Question

Does the Laplacian rule for ns < np < nd survive a nucleus of finite size?

The level-ordering theorem of Baumgartner, Grosse and Martin says that if ∇²V < 0 for all r > 0, then E(n_r+1, l) < E(n_r, l+1), where n_r counts radial nodes. For an atom the sign is supposed to follow from Poisson's equation, since the charge at r > 0 is that of the electron cloud. But this treats the nucleus as a point. Inside a nucleus of finite radius there is positive charge, so "for all r > 0" fails. Where does the proof use the point nucleus, what is the first correction without it, and how large is that correction for the Thomas-Fermi potential of caesium?

Answer

The point nucleus is used in one step, which fixes the sign of a comparison potential. With a nuclear radius R that sign is lost near the origin. In the Thomas-Fermi model the gap between ns and np then changes, through order R², by two terms: a direct term proportional to R², and a term proportional to R^(3/2) from the readjustment of the Thomas-Fermi cloud. For a Thomas-Fermi atom with Z = 55 and a uniformly charged nucleus of assumed radius 6 fm, the 2s–2p gap of 314 eV shrinks by 0.129 eV.

1. Model and conventions

I use atomic units, ħ = mₑ = e = 4πε₀ = 1, so that lengths are in Bohr radii a₀ and energies in hartrees (27.21 eV). One spinless, nonrelativistic electron moves with a local potential energy V(r) around a fixed nucleus. Let u be r times the radial wave function, with ∫u² dr = 1, and write k = l + 1. The radial Hamiltonian is

H_l = −½ d²/dr² + k(k − 1)/(2r²) + V(r).

Its levels are E(n_r, l), and the principal quantum number is n = n_r + l + 1. The two levels in the theorem therefore have the same n, and both are taken to be bound. For the point nucleus, V is smooth at r > 0 and vanishes at infinity, and V + Z/r has a finite limit at the origin.

In the neutral Thomas-Fermi atom the electron density is ρ = √8 (−V)^(3/2)/(3π²), and Poisson's equation at r > 0 reads ∇²V = −4πρ. The substitution

V = −Zχ(x)/r,   x = r/b,   b = ½ (3π/4)^(2/3) Z^(−1/3)

turns these into

d²χ/dx² = χ^(3/2)/√x,   χ(0) = 1,   χ(∞) = 0.   (1)

For caesium b = 0.233 a₀, and solving (1) numerically gives the initial slope dχ/dx = −B with B = 1.588. Since χ is positive,

∇²V = −4πρ = −Z [χ/(br)]^(3/2) < 0 for all r > 0.   (2)

2. Where the point nucleus enters

Let u₀ be the nodeless eigenfunction of H_l and E₀ its energy. Write u₀ = r^k exp(−S), and define p = S′ and K = S″, with primes for derivatives in r. The radial equation becomes

p² − 2kp/r − K = 2(V − E₀).   (3)

The operator A = d/dr + p − k/r annihilates u₀, and its adjoint is A† = −d/dr + p − k/r. Multiplying out and using (3) gives

½ A†A = H_l − E₀,

½ AA† = H_(l+1) + K − E₀.

The two products share their nonzero eigenvalues, because A maps eigenfunctions of the first into eigenfunctions of the second. The second has no zero eigenvalue, because the solution of A†f = 0 is 1/u₀, which cannot be normalised. So E(n_r+1, l) is the level with n_r nodes of H_(l+1) + K, while E(n_r, l+1) is the level with n_r nodes of H_(l+1) itself. By the min-max principle, the theorem follows if the comparison potential K is negative at every r > 0. For a pure Coulomb potential S = Zr/k and K = 0, which gives the degeneracy in l.

To find the sign of K, put F = u₀²K. Differentiating (3) once and multiplying by r² gives

r²F′/u₀² = 2(kp − r²V′).

Differentiate again, and use p′ = F/u₀² and (r²V′)′ = r²∇²V:

−(r²F′/u₀²)′ + 2kF/u₀² = 2r²∇²V.   (4)

F vanishes at the origin, where u₀ vanishes and K is finite. It also vanishes at infinity, because F = (u₀′)² − u₀u₀″ − ku₀²/r² and the state is bound. If F were zero or positive anywhere in between, it would have a maximum at some r > 0 with F ≥ 0, F′ = 0 and F″ ≤ 0. The left side of (4) would be non-negative there, while (2) makes the right side negative. Hence F < 0 and K < 0, which proves the theorem. For a positive Laplacian the same argument at a minimum gives K > 0 and the reverse order.

The assumption enters at this maximum. Its position is unknown, so the contradiction has to be available at every r > 0. A point nucleus provides that by placing all the positive charge at r = 0, outside the open interval on which (4) is used.

3. What fails for a finite nucleus

Spread the charge Z uniformly over a sphere of radius R, and for now hold the cloud fixed. The potential energy changes by

δV = Z [1/r − 3/(2R) + r²/(2R³)] = Z (R − r)² (2R + r)/(2R³r) for r < R,   (5)

and by nothing outside. This change is non-negative, it vanishes together with its slope at r = R, and

∇²δV = 3Z/R³ for 0 < r < R.

The assumed radius is R = 1.13 × 10⁻⁴ a₀. Just inside the nuclear surface the new term exceeds the magnitude of (2) by a factor of 2.79 × 10⁵, so the Laplacian is positive there.

The conclusion K < 0 fails along with its proof. The potential at the origin is now finite, with the value V₀ = −3Z/(2R) + ZB/b. Consequently p ≈ K(0) r at small r, and (3) gives

K(0) = 2(E₀ − V₀)/(2k + 1).

Since χ ≤ 1 and δV ≥ 0, the potential lies nowhere below −Z/r, so E₀ ≥ −Z²/2. Thus K(0) is positive whenever

3/(2R) > Z/2 + B/b.

Here the left side is 1.32 × 10⁴ and the right side is 34.3. The operator H_(l+1) + K is no longer below H_(l+1) everywhere, and the order of the levels has to be found from the size of the correction.

4. The direct term

Take ZR ≪ 1 and R ≪ b; here ZR = 0.00624 and R/b = 4.87 × 10⁻⁴. Inside the nucleus the unperturbed function is u = c r^k, up to relative corrections of order ZR. The perturbation changes u″/u by 2δV, which is of order Z/R over a distance R, so it too changes u by a relative amount of order ZR. First-order perturbation theory therefore gives the leading shift:

δE = c² ∫₀ᴿ δV r^(2k) dr.

Use ∇²r^(2k) = 2k(2k + 1) r^(2k−2) and integrate by parts twice. The boundary terms vanish at R because δV and δV′ do, and at the origin because they go as r^(2k). The result is

δE = c²/[2k(2k + 1)] × ∫₀ᴿ r^(2k+2) ∇²δV dr = 3Zc²R^(2k)/[2k(2k + 1)(2k + 3)].   (6)

The positive Laplacian is thus weighted by r⁴ for an s state and by r⁶ for a p state. Although it grows as 1/R³ when the nucleus shrinks, its effect goes to zero:

δE(s) = Zc²R²/10,   δE(p) = 3Zc²R⁴/140.

Define the gap Gₙ = E(np) − E(ns) for the point nucleus, which is positive by the theorem, and let cₙ be the coefficient c of the ns state. Through order R² the p level stays put and the s level rises, so the direct term in the gap is −Zcₙ²R²/10.

To obtain cₙ, multiply the s-wave radial equation by u′ and integrate from zero to infinity. The kinetic term gives cₙ²/4, and the potential term gives −½⟨V′⟩ after an integration by parts. Hence

cₙ² = 2⟨V′⟩,   V′ = Z (χ − x dχ/dx)/r².   (7)

Without a cloud the direct term decides the order. For a bare nucleus c² is Z³/2 in the 2s state and Z⁵/24 in the 2p state, and the two levels start out degenerate. By (6), 2s rises by Z⁴R²/20, and 2p by the fraction (ZR)²/56 of that. For the present Z and R this puts 2s above 2p by 0.160 eV.

5. The cloud term

The Thomas-Fermi density depends on the potential, so it responds to (5). At r < R the potential is that of the nucleus, up to relative corrections of order R/b. With y = r/R, the quantity −V changes from Z/(Ry) to (Z/R)(3 − y²)/2. The well is shallower and holds fewer electrons. Writing the density as 4πρ = (−V)^(3/2)/(Z^(1/2) b^(3/2)), the number of electrons lost from the nuclear volume is

q = κZ (R/b)^(3/2),

κ = ∫₀¹ { √y − y² [(3 − y²)/2]^(3/2) } dy = 0.227.   (8)

For the present model q = 1.34 × 10⁻⁴.

Outside the nucleus V still obeys the Thomas-Fermi equation of a neutral atom. These solutions form a one-parameter family, labelled by the central charge. The net charge enclosed at r = R has grown by q, so to leading order the outer potential is the point-nucleus potential for the charge Z + q. This changes the gap by q ∂Gₙ/∂Z, where the derivative is taken along the family of neutral atoms, with b varying as Z^(−1/3).

Inside the nucleus the potential differs from that of the point charge Z + q by δV, again to leading order. The two effects therefore add, and the first correction to the gap is

δGₙ = −Zcₙ²R²/10 + κZ (R/b)^(3/2) ∂Gₙ/∂Z.   (9)

The relative corrections of order R/b in (8) and ZR in (6) contribute at orders R^(5/2) and R³, so (9) contains the terms through R².

6. Size for the Thomas-Fermi potential of caesium

The gaps below come from diagonalising H_l on a grid uniform in ln r, with χ from (1). The coefficients cₙ² come from (7), and the two terms of (9) are evaluated at the assumed radius.

n | Gₙ (eV) | cₙ² (atomic units) | direct term (meV) | cloud term (meV) | δGₙ/Gₙ
2 | 314 | 6.73 × 10⁴ | −130 | 0.98 | −4.1 × 10⁻⁴
3 | 129 | 1.33 × 10⁴ | −25.6 | 0.52 | −1.9 × 10⁻⁴
4 | 43.9 | 2660 | −5.11 | 0.26 | −1.1 × 10⁻⁴

As a check on (6) and (7), one can diagonalise H_l with V + δV and a fixed cloud, without expanding in R. The resulting changes in the three gaps agree with the direct terms, the largest difference being 1.0 percent.

The cloud term widens each gap, and in each of these shells it is less than a tenth of the direct term in magnitude. Because it has the lower power of R, it takes over as R → 0. For n = 2 the two terms of (9) cancel at R = 3.4 × 10⁻⁴ fm, and at the assumed radius the net effect is a narrowing.

On logarithmic axes the two terms are straight lines of slopes 2 and 3/2, and the net change dips where they cross: the gap widens to the left of the dip and narrows to the right. The plot shows the magnitudes of the two terms of (9) and of their sum against R, for n = 2 and Z = 55, scaled from the values in the table. The assumed radius of 6 fm lies about four decades above the crossing, where the net change is almost entirely the direct term.

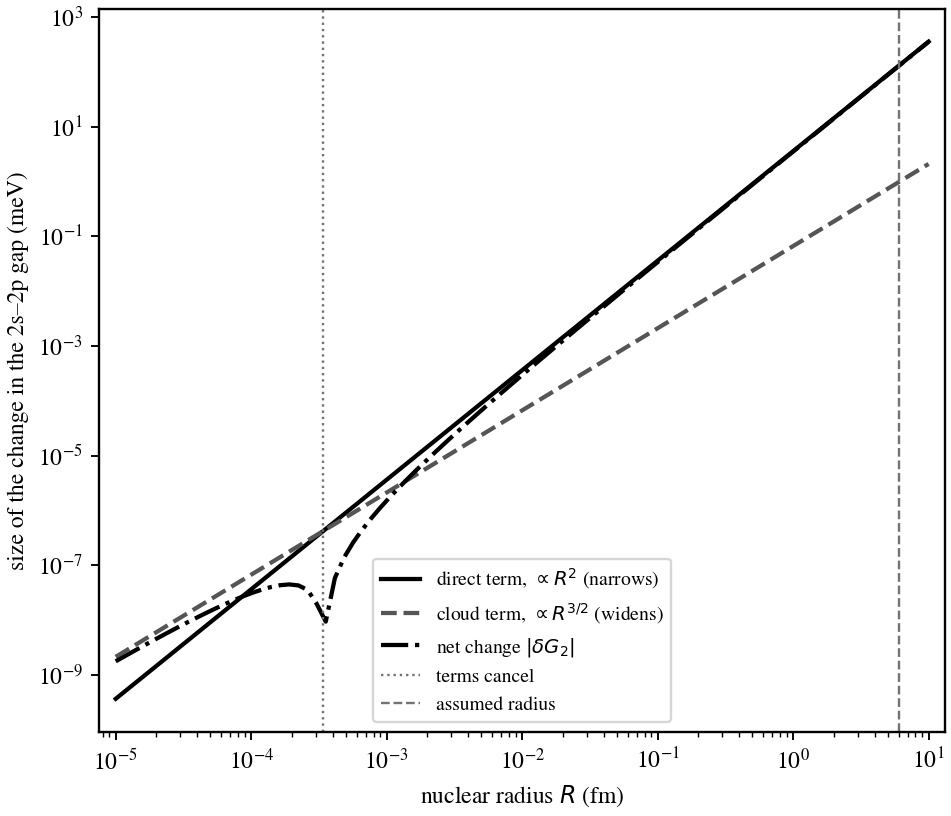

These numbers belong to the model that was used: Schrödinger motion in a local Thomas-Fermi potential, with a uniformly charged nucleus satisfying ZR ≪ 1 and R ≪ b. In that model the hypothesis of the theorem is false inside the nucleus, but each of the three gaps shrinks by less than one part in a thousand, so 2s < 2p, 3s < 3p and 4s < 4p still hold.